SHIELDING DEPTH OF A GROUNDED SLOT

Premises and conventions

A slot fills 0 < y < g, x > 0. Its walls y = 0 and y = g are conductors at potential 0, and its mouth x = 0 is an equipotential at V > 0. The filling has one constant permittivity ε. Nothing varies along z, so charges and capacitances are per unit length along z.

In the memory array, the plug of the control gate forms one wall and the silicon below it, treated as a conductor, forms the other. The floating gate whose potential changes (the aggressor) closes the mouth. Here φ means the change of potential caused by the aggressor. The walls keep their potentials and the charge in the dielectric stays fixed, so φ is 0 on the walls and obeys

φ_xx + φ_yy = 0,

where subscripts denote derivatives. The potential φ is required to be bounded. At the two corners of the mouth the boundary value jumps between 0 and V, so no value is assigned there.

Comment 1. On the line "expand φ in sines"

For each fixed x > 0, define

b_n(x) = (2/g) ∫₀^g φ(x,y) sin(k_n y) dy,  k_n = nπ/g,  n = 1, 2, 3, ...

Because φ vanishes on the flat walls, it continues smoothly across them by odd reflection. Its sine series therefore converges to φ for every x > 0. No product form of the solution has to be guessed.

Differentiate b_n twice, replace φ_xx by −φ_yy, and integrate by parts twice:

b_n'' = −(2/g) ∫₀^g φ_yy sin(k_n y) dy
      = −(2/g) [φ_y sin(k_n y) − k_n φ cos(k_n y)]₀^g + k_n² b_n
      = k_n² b_n.

The first boundary term vanishes because sin(k_n y) is 0 at both walls, the second because φ is 0 there.

Comment 2. On the line "discard the growing exponential"

The general solution is b_n = A exp(−k_n x) + B exp(k_n x). Since φ is bounded, so is b_n, and hence B = 0.

As x → 0, φ tends to V at each y between the walls and stays bounded. Dominated convergence then permits the limit inside the integral:

A = (2/g)V ∫₀^g sin(k_n y) dy = [2/(nπ)]V [1 − cos(nπ)].

This is [4/(nπ)]V for odd n and 0 for even n. Thus

φ(x,y) = (4/π)V Σ_{n odd} (1/n) exp(−nπx/g) sin(nπy/g).

Every bounded solution has these coefficients, so there is at most one.

Comment 3. On the line "the series sums to an arctangent"

Put s = πx/g, θ = πy/g and z = exp(−s + iθ), so that |z| < 1. The sum is the imaginary part of

Σ_{n odd} zⁿ/n = ½ ln[(1 + z)/(1 − z)].

The imaginary part of the logarithm is the angle of (1 + z)/(1 − z), which equals the angle of

(1 + z)(1 − z*) = 1 − |z|² + 2i Im z.

The real part is positive, so this angle is arctan[2 Im z/(1 − |z|²)]. With |z| = exp(−s) and Im z = exp(−s) sin θ, the argument becomes sin θ/sinh s. Therefore

φ(x,y) = (2/π)V arctan[ sin(πy/g) / sinh(πx/g) ].

This also proves that a solution exists. The expression is the imaginary part of an analytic function, hence harmonic. It vanishes on the walls, tends to V at the mouth between the corners, and lies between 0 and V.

Comment 4. On the line "at the midplane"

At y = g/2, sin(nπ/2) runs through 1, −1, 1, ... for n = 1, 3, 5, ... With q = exp(−πx/g),

φ_mid = (4/π)V (q − q³/3 + q⁵/5 − ...) = (4/π)V arctan q.

Hence

φ_mid(x) = (4/π)V arctan[exp(−πx/g)].

At the mouth q → 1 and arctan q → π/4, which returns V.

Comment 5. On the line "so the potential falls as exp(−πx/g)"

For 0 < q < 1 the series alternates with decreasing terms, so

q − q³/3 < arctan q < q.

Deep in the slot, where q → 0, this gives

φ_mid → (4/π)V exp(−πx/g).

The shielding depth is therefore λ = g/π: asymptotically, each further λ divides the potential by e. The prefactor is 4/π, not 1.

Near the mouth the decay is slower. Differentiation gives

dφ_mid/dx = −(2/g)V/cosh(πx/g),

so the relative rate −(dφ_mid/dx)/φ_mid is 2/g at the mouth and tends to π/g at depth.

Comment 6. On the line "hence the coupling is suppressed"

A potential at some depth is not yet a coupling between two gates. Coupling is measured by the charge induced on the second floating gate (the victim). Let the victim close the path at x = L, and hold it at potential 0, as the definition of mutual capacitance requires.

Comment 1 still gives b_n'' = k_n² b_n, and the value at the mouth is unchanged. The new condition is b_n(L) = 0. Hence, for odd n,

b_n(x) = [4/(nπ)]V sinh[k_n(L − x)]/sinh(k_n L).

The normal pointing from the victim into the dielectric is −x, so its surface charge density is ε φ_x at x = L. The series may be differentiated term by term there, because its terms fall exponentially with n. Each odd n contributes three factors to the charge:

amplitude [4/(nπ)]V,
slope −k_n/sinh(k_n L), with k_n = nπ/g,
integral ∫₀^g sin(k_n y) dy = 2/k_n.

Their product is −(8/π)V/[n sinh(nπL/g)]. The mutual capacitance C_m, defined as minus the induced charge divided by V, is

C_m = (8ε/π) S,  S = Σ_{n odd} 1/[n sinh(nπL/g)].

Comment 7. On the line "keep the first term"

Write a = πL/g. The first term alone gives S > 1/sinh a > 2 exp(−a). For an upper bound use

sinh(na) = ½ exp(na)[1 − exp(−2na)] ≥ exp[(n − 1)a] sinh a.

Replacing each factor 1/n by 1 can only increase the sum, and a geometric series remains:

S < (1/sinh a) Σ_{n odd} exp[−(n − 1)a] = 2 exp(−a)/[1 − exp(−2a)]².

The two bounds merge as a → ∞, so

C_m → (16ε/π) exp(−πL/g).

This establishes the exponential law for the capacitive coupling. No conduction current enters the premises.

Comment 8. On the word "suppressed"

Suppression needs a reference. Take the same two end faces, but replace the grounded walls by boundaries with zero normal field. Then φ = V(1 − x/L), and the capacitance is C_0 = εg/L. The suppression factor is

C_m/C_0 = [8L/(πg)] S → [16L/(πg)] exp(−πL/g).

The factor L/g appears because the reference coupling itself falls as the path gets longer. The permittivity cancels.

Comment 9. A number for the path below the plug

Let the path between the lower face of the plug and the silicon have height g = 5 nm. The model assumes a path length L = 10 nm under the plug, a change V = 1 V of the aggressor, and a relative permittivity of 4.

The shielding depth is λ = g/π = 1.59 nm.

In a deep slot without a victim, the midplane potential at x = L is

(4/π)V arctan[exp(−πL/g)] = 2.38 mV.

With the victim closing the path at L, the mutual capacitance is

C_m = 3.37 × 10⁻¹³ F/m,

and the suppression factor is

C_m/C_0 = 0.0190.

The asymptotic form [16L/(πg)] exp(−πL/g) gives 0.0190; the full sum exceeds it by a relative amount of 4.6 × 10⁻⁶. These values belong to the model path with its assumed length, voltage and permittivity.

How long must the path be before the asymptotic form can replace the full sum? The plot shows C_m/C_0 from both against the path length L, with the height fixed at g = 5 nm. For the shortest paths the asymptotic form lies far below the full sum, which approaches 1, but by L = g the two curves have visibly merged.

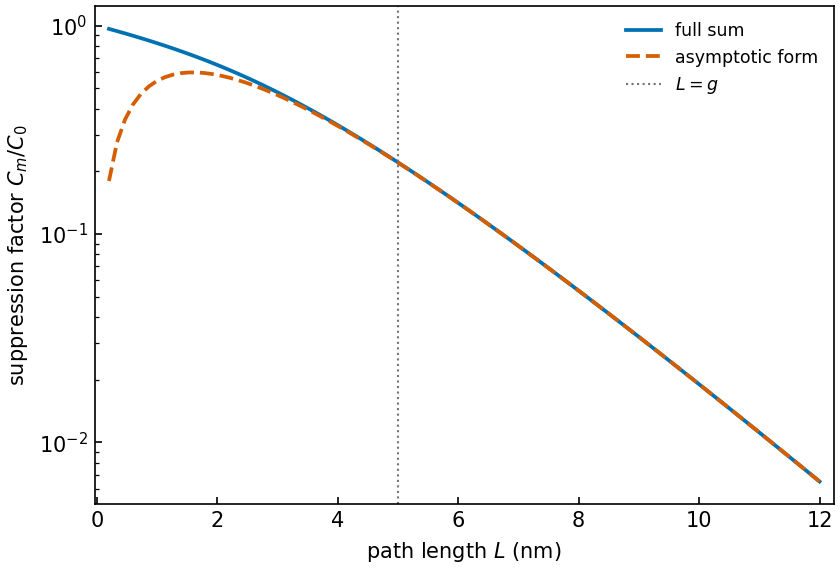

